Row-buffer hit rate of interleaved streams

A DRAM bank has one row buffer. A request hits if the buffer of its bank already holds the row it wants. Otherwise it misses, and the bank must load that row. Take 4 processor cores that share 8 DDR3 banks, each core reading memory sequentially. How often does a core find its row still open when its turn comes round again?

Work with a sheet of paper. At each "Predict", write down your answer before reading on.

1. The model

Let S be the number of streams and B the number of banks. The premises are:

(a) Service is round-robin: in each round every stream sends one request, in a fixed order.
(b) A row buffer holds the row last requested from its bank. Nothing else closes a row during the rounds considered, so refresh and deliberate precharge are left out.
(c) Different streams use different rows.
(d) Each stream's row lies in a bank drawn uniformly from the B banks, independently of the other streams. This placement stays fixed during the rounds considered.

Call a request continuing if the same stream's previous request went to the same row. The quantity sought is p, the probability that a continuing request hits, averaged over placements. The first request to a new row is not continuing and is not counted in p.

Predict: between two successive requests of one stream, how many requests do the other streams send?

By (a), each of the other S − 1 streams sends exactly one. If any of these goes to the same bank, it loads a different row, by (c), and no other stream can bring the first row back. If none goes there, the row stays open, by (b). Hence:

A continuing request hits if and only if its stream is alone in its bank.

The question about a memory controller has become a question about placing S labelled objects in B boxes. Two derivations answer it. The first follows one stream; the second counts whole placements.

2. First derivation: follow one stream

Pick one stream and call it the tagged stream. Suppose its row lies in bank b.

Step 1. Take one other stream. By (d) it lies in bank b with probability 1/B, whatever b is. It therefore avoids bank b with probability 1 − 1/B.

Predict: how do the probabilities for the different streams combine, and what is the exponent?

Step 2. Once b is fixed, the choices of the other streams are independent, so their probabilities multiply. There are S − 1 factors, because the tagged stream does not compete with itself:

P(hit | b) = (1 − 1/B)^(S−1).

Step 3. Average over b. The right-hand side does not contain b, so the average leaves it unchanged:

p = (1 − 1/B)^(S−1).

Two limiting cases check the exponent. For S = 1 the formula gives p = 1: a lone stream keeps its row open. For B = 1 and S ≥ 2 it gives p = 0: every stream finds another stream's row in the single buffer.

For 4 streams and 8 banks, p = (7/8)³ = 0.670.

3. Second derivation: count whole placements

Now forget the tagged stream. Let K be the number of streams that are alone in their banks in a given placement. With all requests continuing, one round contains S requests and K hits. The hit fraction of that placement is K/S, and its average over placements is

p = (mean of K)/S.

The plan is to add up K over all B^S equally likely placements by means of a generating function.

Step 1. Describe one bank. If it holds m streams, give it the term x^m/m!. Multiply the term by a marker u when m = 1, so that the power of u will count the lone streams.

Predict: what is the sum of these terms over m = 0, 1, 2, …?

Without the marker the sum would be e^x. The marker replaces the term x by ux, so

g(x, u) = e^x − x + ux.

Step 2. Combine the banks. If the banks hold m₁, m₂, …, m_B streams, with total S, the labelled streams can be allotted in S!/(m₁! m₂! … m_B!) ways. The product of the B bank terms supplies the factorials in the denominator. Writing [x^S] for "the coefficient of x^S in", we get

W(u) = S! [x^S] g(x, u)^B = sum of u^K over all placements.

Predict: which operation turns the sum of u^K into the sum of K?

Step 3. Differentiate with respect to u and set u = 1. Each u^K becomes K. Since g(x, 1) = e^x and ∂g/∂u = x,

∂(g^B)/∂u at u = 1 equals B x e^((B−1)x).

Step 4. Extract the coefficient of x^S. One power of x stands in front, so the exponential must supply x^(S−1), whose coefficient is (B−1)^(S−1)/(S−1)!. Therefore

sum of K = S! · B (B−1)^(S−1)/(S−1)! = S B (B−1)^(S−1).

Here 0⁰ means 1, which covers the case B = S = 1.

Step 5. Divide by the number of placements, B^S, and by the number of streams, S:

p = S B (B−1)^(S−1)/(S B^S) = (1 − 1/B)^(S−1).

This is the result of the first derivation, reached by counting.

4. See the count at work

For 4 streams and 8 banks there are 8⁴ = 4096 placements.

Predict: which value of K between 0 and 4 cannot occur?

K = 3 cannot. If three streams are alone, the fourth has nobody to share with, so it is alone too and K = 4. The other values can be counted by hand:

K = 4: all streams apart, 8·7·6·5 = 1680 placements.
K = 2: one pair and two lone streams. The pair can be chosen in 6 ways, giving 6·8·7·6 = 2016 placements.
K = 1: three together and one alone. The lone stream can be chosen in 4 ways, giving 4·8·7 = 224 placements.
K = 0: two pairs, or all four together, giving 3·8·7 + 8 = 176 placements.

The mean of K is (4·1680 + 2·2016 + 224)/4096 = 2.68. Dividing by 4 streams gives p = 0.670, as before.

Predict: if a stream has just had a continuing hit, what is the probability that its next continuing request also hits, under the same placement?

It is 1. The first hit shows that the stream is alone, and the placement has not changed. The number p is thus an average over placements. Within one placement, a stream's continuing requests either all hit or all miss. The probability of n continuing hits in a row is p, not p^n.

5. Many banks

Write the result as an exponential:

p = exp[(S−1) ln(1 − 1/B)].

Predict: what is the leading term of the logarithm when B is large?

For B ≥ 2 the series is

ln(1 − 1/B) = −1/B − 1/(2B²) − 1/(3B³) − …

Keeping the first term gives

p ≈ exp(−(S−1)/B).

The terms dropped are all negative, so for S ≥ 2 the exponential lies above p. Their sum has magnitude at most 1/B² when B ≥ 2, because it is bounded by the geometric series (1/(2B²))(1 + 1/B + 1/B² + …). The ratio of the exponential to p therefore tends to 1 when B grows and (S−1)/B² tends to 0. In particular, this holds when the number of competitors per bank, (S−1)/B, is kept fixed.

For 4 streams and 8 banks the exponential gives 0.687, against p = 0.670. It is too high by 2.6 percent of p.

6. What each route assumes

Both routes use premises (a), (b) and (c). These turn "the row is still open" into "the stream is alone in its bank". They differ in what they need from (d).

The first route needs the other S − 1 streams to choose uniformly and independently once the tagged bank is known. The tagged stream's own bank may have any distribution, because P(hit | b) is the same for every b. Nor do the other streams have to stay where they are. Each matters through its single request between the two tagged requests, so it may change rows and banks between rounds, provided that the bank of that request is still uniform and independent of the others and of the tagged bank. The route then gives the hit probability of the tagged stream.

The second route needs all B^S placements to be equally likely, including the position of every stream. It also needs the placement to stay fixed from one round to the next, because it reads K hits per round from a single placement. It yields the mean over all streams; the symmetry between the streams makes this equal to the probability for each one. In return for the stronger premises, W(u) gives the whole distribution of K.

7. Two problems to finish

Problem 1. Four streams are to reach p of at least 0.9. How many banks are needed?

Predict whether doubling the 8 banks is enough, then calculate.

Solution. Solve (1 − 1/B)³ ≥ 0.9 for B:

B ≥ 1/(1 − 0.9^(1/3)) = 28.98.

The smallest whole number is B = 29. Doubling to 16 banks gives p = 0.824, which is not enough.

How much does it help four streams to add more banks? The plot shows p and its exponential approximation against B for S = 4, drawn as continuous curves although only whole numbers of banks are possible. Beyond the first few banks each further one brings less, so p reaches the target of 0.9 only just before B = 29, while the exponential stays above p and closes in on it.

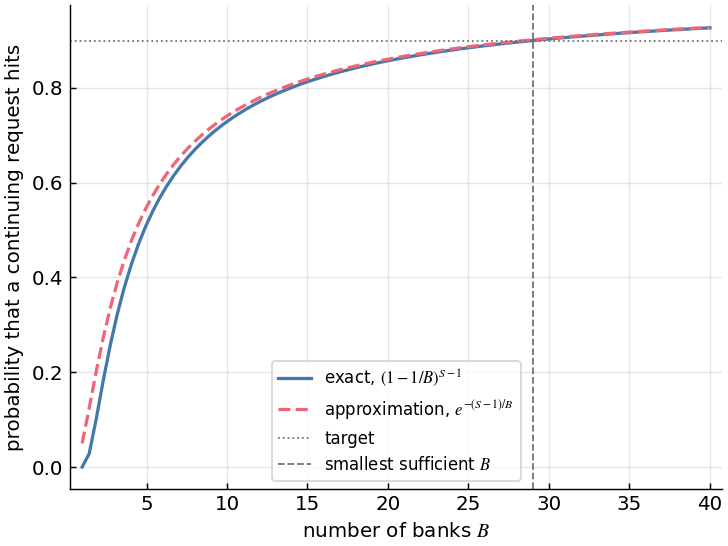

Problem 2. Keep 4 streams and 8 banks, but let each stream send r = 4 requests to its row before the next stream is served. What fraction of continuing requests now hits?

Predict which of the r requests in a turn can be disturbed by other streams.

Solution. Only the first can, since no other stream is served between the later ones. The first hits with probability p, and the remaining r − 1 hit with certainty. The mean fraction is

(p + r − 1)/r = 1 − (1 − p)/r = 0.917.

Grouping the requests divides the miss fraction 1 − p by r, while the placement of the rows remains the same.